\section*{Orientation and alignment in a trapped resonance line}

\subsection*{Problem}

An oxide-deposition chamber holds a model strontium vapour. Its atoms have zero nuclear spin, and the excited level ${}^1P_1$ ($J=1$) decays radiatively to the ground level ${}^1S_0$ ($J=0$). There is no static field. Three independent processes act on the excited atoms.
\begin{itemize}
\item \textbf{Trapping.} The radiative lifetime is assumed to be $\tau=5$~ns. An emitted photon is reabsorbed by another ground-state atom with assumed probability $x=0.8$, whatever its direction and polarisation. The vapour is homogeneous and weakly excited, the flight time is set to zero, and different reabsorbing atoms contribute without interference.
\item \textbf{Weak random fields.} In each short time $\delta t$ they rotate an atom by a random small angle vector $\boldsymbol\theta$, with $\langle\theta_i\rangle=0$ and $\langle\theta_i\theta_j\rangle=2D\,\delta t\,\delta_{ij}$. Successive steps are independent, and higher moments vanish faster than $\delta t$. The assumed rate is $D=0.002~\mathrm{ns^{-1}}$.
\item \textbf{Strong collisions.} At an assumed rate $\Gamma=0.01~\mathrm{ns^{-1}}$ a collision replaces the excited state by the isotropic state of equal population.
\end{itemize}

At $t=0$ a short pulse puts a small fraction of the atoms into $m=+1$. Populations are quoted relative to that fraction.

\begin{enumerate}
\item Find the decay rates $\gamma_K$ of population ($K=0$), orientation ($K=1$) and alignment ($K=2$).
\item Find the three sublevel populations at $t=10$~ns.
\item Find the value of $D$ at which orientation and alignment decay equally fast.
\end{enumerate}

\subsection*{Step 1: why the multipoles are eigenmodes}

Let $J_i$ be measured in units of $\hbar$. The multipole operators $T_{KQ}$ obey
\begin{equation}
[J_z,T_{KQ}]=Q\,T_{KQ},\qquad
[J_\pm,T_{KQ}]=\sqrt{K(K+1)-Q(Q\pm1)}\;T_{K,Q\pm1},
\end{equation}
with phases chosen so that $T_{K0}$ is Hermitian. Write the relaxation as $\dot\rho=\mathcal L\rho$. All three processes are isotropic, so $\mathcal L$ commutes with the maps $\mathcal J_i X=[J_i,X]$.

\textbf{Predict:} what can $\mathcal L T_{KQ}$ be?

It carries the same labels $K$ and $Q$ as $T_{KQ}$. Within one level $J$, each $K=0,\dots,2J$ occurs once, so $\mathcal L T_{KQ}$ must be a multiple of $T_{KQ}$. Since $\mathcal L$ also commutes with $\mathcal J_\pm$, which connect neighbouring $Q$, the factor does not depend on $Q$:
\begin{equation}
\mathcal L\,T_{KQ}=-\gamma_K\,T_{KQ}.
\end{equation}
Because $\mathcal L$ preserves Hermiticity and $T_{K0}$ is Hermitian, $\gamma_K$ is real. For $J=1$ three numbers therefore describe the whole relaxation. The processes are independent, so their contributions to $\gamma_K$ add.

\subsection*{Step 2: trapping}

Use the Cartesian states $|x\rangle,|y\rangle,|z\rangle$ of the $J=1$ level, in which $\rho$ is a $3\times3$ matrix. Light emitted along the unit vector $\mathbf n$ carries the transverse part of the dipole, selected by $P=1-\mathbf n\mathbf n^{T}$. A $J=0$ atom that absorbs this light copies its polarisation into the excited state. Averaged over directions, the re-excited state is
\begin{equation}
\Phi(\rho)=\frac32\,\big\langle P\rho P\big\rangle_{\mathbf n},
\qquad
\dot\rho\,\big|_{\text{trap}}=-\frac{\rho-x\,\Phi(\rho)}{\tau}.
\end{equation}
The factor $3/2$ gives $\Phi$ unit trace when $\rho$ has unit trace, since $\langle P\rangle=2/3$.

\textbf{Predict:} which survives reabsorption better, orientation or alignment?

Expand the product:
\begin{equation}
P\rho P=\rho-\mathbf n\mathbf n^T\rho-\rho\,\mathbf n\mathbf n^T+\mathbf n\mathbf n^T(\mathbf n^T\rho\,\mathbf n).
\end{equation}
The averages needed are $\langle n_in_j\rangle=\delta_{ij}/3$ and $\langle n_in_jn_kn_l\rangle=(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})/15$.
\begin{itemize}
\item $K=0$, $\rho\propto1$: $\Phi(\rho)=\rho$.
\item $K=1$, antisymmetric $\rho$: here $\mathbf n^T\rho\,\mathbf n=0$, so the average is $(1-\tfrac23)\rho=\tfrac13\rho$.
\item $K=2$, symmetric traceless $\rho$: the average is $(1-\tfrac23+\tfrac2{15})\rho=\tfrac7{15}\rho$.
\end{itemize}
Multiplication by $3/2$ gives
\begin{equation}
\gamma_K^{\text{trap}}=\frac{1-W_Kx}{\tau},\qquad W_0=1,\quad W_1=\frac12,\quad W_2=\frac7{10}.
\end{equation}
Alignment survives better: for $x>0$, trapping alone makes it decay more slowly than orientation.

\subsection*{Step 3: weak fields and strong collisions}

A small rotation changes $\rho$ into $e^{-i\boldsymbol\theta\cdot\mathbf J}\rho\,e^{i\boldsymbol\theta\cdot\mathbf J}$. Expand to second order and average. The linear term vanishes, and
\begin{equation}
\dot\rho\,\big|_{\text{field}}=-D\sum_i[J_i,[J_i,\rho]].
\end{equation}

\textbf{Predict:} what does the double commutator do to $T_{KQ}$?

The sum is $\mathcal J^2=\mathcal J_-\mathcal J_++\mathcal J_z^2+\mathcal J_z$. Acting on $T_{KQ}$ it gives the factor $K(K+1)-Q(Q+1)+Q^2+Q=K(K+1)$. Hence
\begin{equation}
\gamma_K^{\text{field}}=K(K+1)\,D=\frac{K(K+1)}2\,\gamma_1^{\text{field}}.
\end{equation}
Under weak fields alone, alignment decays three times as fast as orientation.

A strong collision keeps the trace and erases every multipole with $K\ge1$. It therefore adds $\Gamma$ to both $\gamma_1$ and $\gamma_2$, and nothing to $\gamma_0$.

\subsection*{Step 4: the rates}

The total is
\begin{equation}
\gamma_K=\frac{1-W_Kx}{\tau}+K(K+1)D+\Gamma\,(1-\delta_{K0}).
\end{equation}
With all rates in $\mathrm{ns^{-1}}$:
\begin{center}
\begin{tabular}{cccccc}
$K$ & trapping & fields & collisions & $\gamma_K$ & $1/\gamma_K$ (ns)\\ \hline
0 & 0.0400 & 0 & 0 & 0.0400 & 25\\
1 & 0.120 & 0.00400 & 0.01 & 0.134 & 7.46\\
2 & 0.0880 & 0.0120 & 0.01 & 0.110 & 9.09
\end{tabular}
\end{center}
Alignment outlives orientation in this model, although the random fields act on it three times as strongly.

\subsection*{Step 5: the populations}

Split the initial state into its multipoles:
\begin{equation}
|{+1}\rangle\langle{+1}|=\frac13\,\mathbf 1+\frac12\,J_z+\frac16\,(3J_z^2-2\cdot\mathbf 1).
\end{equation}
Each term decays at its own rate, so
\begin{equation}
p_m(t)=\frac{e^{-\gamma_0t}}3+\frac m2\,e^{-\gamma_1t}+\frac{3m^2-2}6\,e^{-\gamma_2t}.
\end{equation}

\textbf{Predict:} the atoms started in $m=+1$. Which of the other two sublevels is fuller at $t=10$~ns?

The exponents are $\gamma_0t=0.400$, $\gamma_1t=1.34$ and $\gamma_2t=1.10$. They give
\begin{equation}
p_{+1}=0.410,\qquad p_0=0.112,\qquad p_{-1}=0.148.
\end{equation}
The sum, 0.670, equals $e^{-\gamma_0t}$. The far sublevel $m=-1$ is fuller than $m=0$, and the formula shows why:
\begin{equation}
p_{-1}-p_0=\tfrac12\left(e^{-\gamma_2t}-e^{-\gamma_1t}\right).
\end{equation}
For $t>0$ this difference is positive exactly when $\gamma_2<\gamma_1$. Its sign tells which multipole lives longer.

\subsection*{Step 6: the crossover}

\textbf{Predict:} does the collision rate $\Gamma$ shift the point where $\gamma_1=\gamma_2$?

It adds equally to both rates and cancels. What remains is
\begin{equation}
\frac{(W_2-W_1)\,x}{\tau}=(6-2)\,D_\ast
\quad\Longrightarrow\quad
D_\ast=\frac{x}{20\,\tau}=0.00800~\mathrm{ns^{-1}}.
\end{equation}
The given $D$ lies below $D_\ast$, in agreement with the longer-lived alignment. At $D=D_\ast$ the sublevels $m=0$ and $m=-1$ fill equally at all times; above it, $m=0$ is the fuller of the two.

Step 6 is illustrated by plotting $\gamma_1$ and $\gamma_2$ against $D$, with $\tau=5$~ns, $x=0.8$ and $\Gamma=0.01~\mathrm{ns^{-1}}$ held fixed. Without random fields alignment decays more slowly, but its rate rises three times as steeply with $D$ and overtakes that of orientation at $D_\ast$.

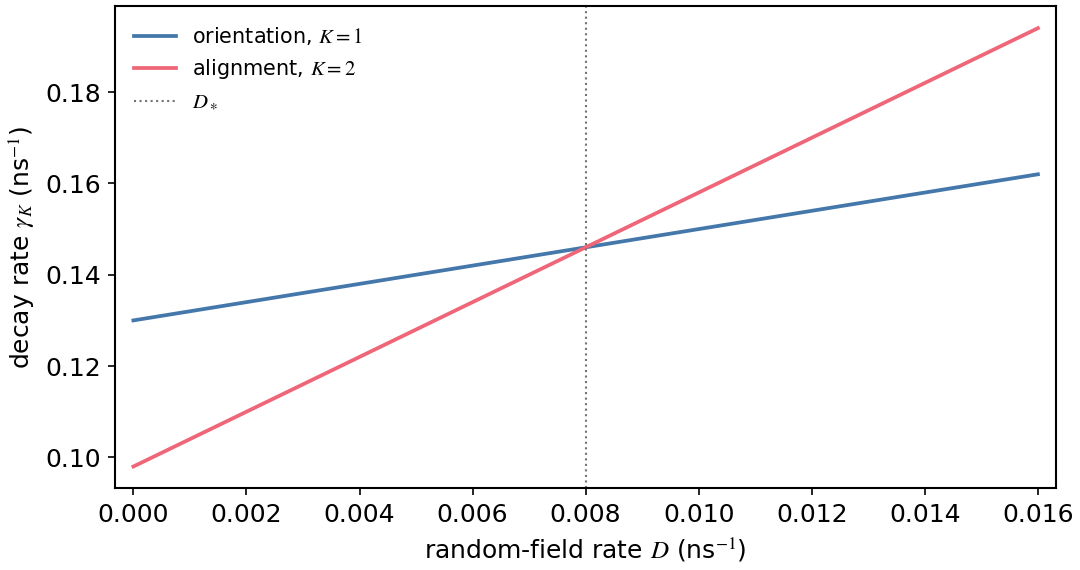

